# Appendix: Response of the survivable pulse width to changes in a half-selected SRAM cell

## Question

A half-selected SRAM cell has its wordline raised while both of its bitlines are held at the supply voltage $V$. A write-assist boost has lifted the wordline to a level $W$ that lies 10 mV above the static limit $W_c$, the level at which the stored state stops being stationary. The static read margin, expressed as a wordline voltage, is $W_c-W$, so it is negative. The wordline pulse is rectangular and lasts 800 ps.

Let $T$ be the pulse width that separates survival from loss of the stored bit. In which direction, and by how much, do the following changes act?

1. The overboost $\Delta W=W-W_c$ is made four times as large.
2. The capacitance of the storage node is raised by half.
3. The threshold voltage of the access transistor is shifted by 5 mV, up or down.
4. The gain factor of the access transistor is raised by 2 percent at fixed wordline level.
5. The pulse is halved, and the tolerated overboost is asked for.

## Model cell and static limit

Let $v$ be the voltage of the node that stores the low level, with current counted positive into the node. The opposite node follows $v$ without delay. The latch then supplies a current that depends on $v$ alone, taken to be the same with the wordline high and low:

$$I_{\rm latch}=-G\,v\left(1-\frac{v}{v_s}\right)\left(1-\frac{v}{V}\right),\qquad 0<v_s<V .$$

With the wordline low, this is the whole current. A node below $v_s$ returns to 0 and a node above $v_s$ goes to $V$, so $v_s$ is the separatrix of the hold state.

With the wordline high, the access transistor connects the node to the bitline at $V$. Its threshold $V_T$ is constant and it obeys the square law. For $W\ge V+V_T$ it stays in the triode region for every $v$ between 0 and $V$, and its current is

$$I_{\rm ax}=\beta\left[(W-V_T-v)(V-v)-\tfrac12(V-v)^2\right]
=\beta\,(V-v)\left[W-V_T-\tfrac12(V+v)\right].$$

Both currents contain the factor $V-v$. Define

$$\eta=\frac{\beta V}{2G},\qquad v_*=\frac{v_s}{2}(1+\eta),\qquad \kappa=\frac{G}{V v_s}.$$

Completing the square in the remaining factor gives the equation of motion during the pulse,

$$C\frac{dv}{dt}=(V-v)\left[\beta\,(W-W_c)+\kappa\,(v-v_*)^2\right],$$

with the static limit

$$W_c=V_T+\frac V2+\frac{G v_s}{4V\beta}(1+\eta)^2 .$$

For $W<W_c$ the square bracket has two zeros, one on each side of $v_*$. At $v=0$ the bracket equals $\beta(W-V_T-V/2)$, which is positive, so a node that starts at 0 rises to the lower zero and stops there. For $\eta<1$ this point lies below $v_s$, and the cell recovers after a pulse of any length. At $W=W_c$ the two zeros merge. For $W>W_c$ none is left below $V$, and the node moves upward throughout the pulse. The square bracket is then smallest at $v_*$, which is called the bottleneck.

The model parameters are all assumed: $V=$ 0.8 V, $V_T=$ 0.3 V, $v_s=$ 0.4 V, $G=$ 50 µA/V, $\beta=$ 20 µA/V² and $C=$ 1 fF. They give $\eta=$ 0.160, $v_*=$ 0.232 V and $W_c=$ 1.121 V. The static limit lies above $V+V_T=$ 1.10 V, so the triode condition holds at every overboost considered here. All numbers below belong to this model cell.

## The inverse square-root law

Put $x=v-v_*$ and $D=V-v_*$. Near the bottleneck the prefactor $V-v=D-x$ may be replaced by $D$ to leading order, which leaves

$$\frac{dx}{dt}=\mu+a x^2,\qquad \mu=\frac{\beta D\,\Delta W}{C},\qquad a=\frac{\kappa D}{C}.$$

The time needed to pass from far below to far above the bottleneck is

$$T_0=\int_{-\infty}^{\infty}\frac{dx}{\mu+a x^2}=\frac{\pi}{\sqrt{a\mu}}
=\frac{\pi C}{D\sqrt{\beta\kappa\,\Delta W}} .$$

The actual path has finite ends. It starts at $v=0$, and the bit is lost once $v$ has passed $v_s$ by the end of the pulse. Since $v$ rises monotonically, a pulse shorter than

$$T=C\int_0^{v_s}\frac{dv}{(V-v)\left[\beta\Delta W+\kappa(v-v_*)^2\right]}$$

leaves the node below $v_s$, and the cell recovers. A longer pulse flips it.

Let $w=\sqrt{\beta\Delta W/\kappa}$ be the half-width of the bottleneck and $x_s=v_s-v_*$. The partial fractions

$$\frac{1}{(D-x)(x^2+w^2)}=\frac{1}{D^2+w^2}\left[\frac{1}{D-x}+\frac{x+D}{x^2+w^2}\right]$$

turn the integral into

$$T=\frac{C}{\kappa(D^2+w^2)}\left[\ln\frac{V}{V-v_s}+\frac12\ln\frac{x_s^2+w^2}{v_*^2+w^2}+\frac Dw\left(\arctan\frac{x_s}{w}+\arctan\frac{v_*}{w}\right)\right].$$

For small $w$ and positive $z$, $\arctan(z/w)=\pi/2-w/z+O(w^3)$. With $\eta<1$ both $x_s$ and $v_*$ are positive, and therefore

$$T=T_0+T_1+O(\sqrt{\Delta W}),$$

$$T_1=\frac{C}{\kappa D^2}\left[\ln\frac{V}{V-v_s}+\ln\frac{x_s}{v_*}-D\left(\frac1{x_s}+\frac1{v_*}\right)\right].$$

The term $T_1$ does not depend on $\Delta W$, while $T_0$ diverges as $\Delta W\to0^+$. Hence $T/T_0\to1$ at the static limit.

In the reference case the law gives $T_0=$ 989 ps. The end correction is $T_1=$ −108 ps, and the sum of the two is 881 ps. The full integral gives $T=$ 879 ps. The pulse of 800 ps is shorter than $T$, so the cell keeps its bit in spite of its negative static margin.

The plot below shows $T$ and $T_0$ against the overboost on logarithmic axes, with all other parameters at their reference values and the pulse width of 800 ps as a horizontal line. The leading law is a straight line, and the full integral runs below it by a fraction that grows with the overboost. The full curve therefore meets the pulse width at a smaller overboost than the law does.

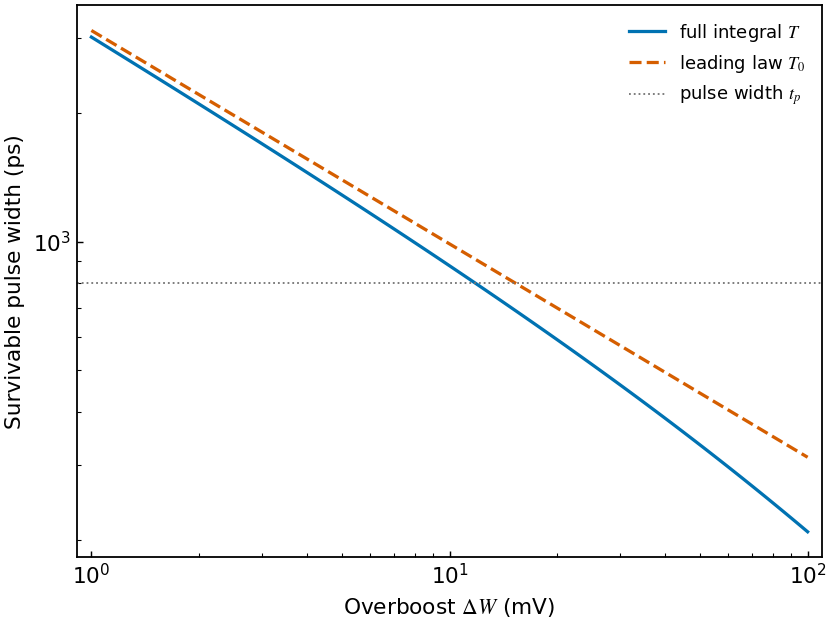

## Change 1: four times the overboost

**Reasoning.** The overboost enters $\mu$ in proportion and leaves $a$ alone. A larger $\mu$ speeds up the passage, so $T$ falls. The law predicts a factor $1/\sqrt4=1/2$.

The end correction sharpens this prediction. The new time is $T_0/2+T_1$ to the order of the expansion, whereas half the old time is $T_0/2+T_1/2$. Since $T_1$ is negative here, the new time lies below half the old one.

**Calculation.** At an overboost of 40 mV the law gives 495 ps. The full integral gives 386 ps, which is 0.439 of the reference value. The pulse now exceeds $T$, and the bit is lost.

## Change 2: a larger node capacitance

**Reasoning.** The static limit contains no capacitance, because it follows from a balance of currents. The margin therefore stays where it was. Both $\mu$ and $a$ scale as $1/C$, so $\sqrt{a\mu}$ also scales as $1/C$, and $T_0$ grows in proportion to $C$. A square-root dependence on $C$ would result if one of the two coefficients were left unscaled.

In the full integral $C$ stands in front as a factor. The proportionality thus holds for $T$ itself, including the end correction.

**Calculation.** Raising $C$ from 1 fF to 1.5 fF lengthens $T$ from 879 ps to 1320 ps, a factor of 1.50. The cell survives the pulse with more time in reserve, at an unchanged static margin.

## Change 3: a shifted access threshold

**Reasoning.** The threshold enters the equation of motion through $W_c$ alone, and $W_c$ moves with $V_T$ one to one. At a fixed wordline level, a threshold raised by $\delta$ reduces the overboost to $\Delta W-\delta$. A threshold lowered by $\delta$ increases it to $\Delta W+\delta$. The law then gives

$$\frac{T_0(\pm\delta)}{T_0(0)}=\left(1\mp\frac{\delta}{\Delta W}\right)^{-1/2},$$

with the upper sign for a raised threshold. A raised threshold lengthens the survivable pulse and a lowered one shortens it.

The two effects differ in size. The function $\Delta W^{-1/2}$ is convex, so the gain from a raised threshold exceeds the loss from an equally lowered one. When the upward shift reaches $\Delta W$, the bottleneck closes and $T$ becomes infinite.

**Calculation.** For a shift of 5 mV the factors of the law are 1.41 upward and 0.816 downward. The full integral gives 1290 ps for the raised threshold and 698 ps for the lowered one. Relative to the reference, this is a gain of 410 ps against a loss of 181 ps.

The cell with the lowered threshold also shows why the end correction matters for a verdict. The leading law alone gives 808 ps, longer than the pulse, and would predict survival. The full passage time is shorter than the pulse, and the bit is lost.

## Change 4: a stronger access transistor

**Reasoning.** The gain factor acts in three places. It stands under the square root of $T_0$, it shifts $v_*$ and thereby $D$, and it moves the static limit. The first effect shortens $T_0$ by about half the relative change of $\beta$. The third follows from the formula for $W_c$ with $\eta\propto\beta$:

$$\beta\frac{\partial W_c}{\partial\beta}=-\frac{G v_s}{4V\beta}\,(1-\eta^2).$$

For $\eta<1$ this is negative, so a stronger access transistor lowers the static limit. To first order, the present change lowers $W_c$ by 6.09 mV. This is a large fraction of the overboost of 10 mV, although it is a small fraction of $W_c$. The movement of the limit therefore governs the response, and $T$ must fall by much more than half the relative change of $\beta$.

**Calculation.** The full formula lowers $W_c$ by 5.97 mV and raises the overboost to 16.0 mV. If the overboost were held at its old value, $T_0$ would fall by 0.87 percent. At fixed wordline level it falls by 21.6 percent, to 776 ps. The full integral gives $T=$ 666 ps, and the cell fails under the pulse that it survived before.

## Change 5: half the pulse width

**Reasoning.** The question is now inverted: for a pulse of width $t_p$, which overboost makes $T=t_p$? Solving $T_0=t_p$ gives

$$\Delta W_{\max}^{(0)}=\frac{\pi^2C^2}{D^2\beta\kappa\,t_p^2}.$$

A shorter pulse raises the tolerated overboost, and the law predicts a factor of 4 for half the width.

The two-term form requires $T_0=t_p-T_1=t_p+|T_1|$ instead, so

$$\Delta W_{\max}^{(1)}=\frac{\pi^2C^2}{D^2\beta\kappa\,(t_p+|T_1|)^2}.$$

This is smaller than the leading estimate at either width. Halving $t_p$ does not halve $t_p+|T_1|$, so the gain in tolerated overboost stays below a factor of 4.

**Calculation.** The condition $T=t_p$ is solved with the closed form of the full integral.

| Pulse width (ps) | Leading law (mV) | Two-term form (mV) | Full condition (mV) |
|---:|---:|---:|---:|
| 800 | 15.3 | 11.9 | 11.8 |
| 400 | 61.2 | 37.9 | 37.8 |

The tolerated overboost rises by a factor of 3.20. At both widths the leading law permits more overboost than the cell tolerates, so a boost limit for this cell has to include the end correction.

## Collected responses

The table lists the first four changes, with the verdict for the pulse of 800 ps.

| Condition | Overboost (mV) | $T_0$ (ps) | $T$ (ps) | Stored bit |
|:---|---:|---:|---:|:---|
| Reference | 10 | 989 | 879 | kept |
| Four times the overboost | 40 | 495 | 386 | lost |
| Larger capacitance | 10 | 1480 | 1320 | kept |
| Raised threshold | 5 | 1400 | 1290 | kept |
| Lowered threshold | 15 | 808 | 698 | lost |
| Stronger access transistor | 16.0 | 776 | 666 | lost |

The responses separate into two kinds. Capacitance changes the speed of the passage and leaves the static limit in place, so its effect on $T$ is proportional. Threshold and access gain move the static limit, so a shift of $W_c$ must be compared with $\Delta W$, and a small relative change of the transistor can decide whether the bit survives.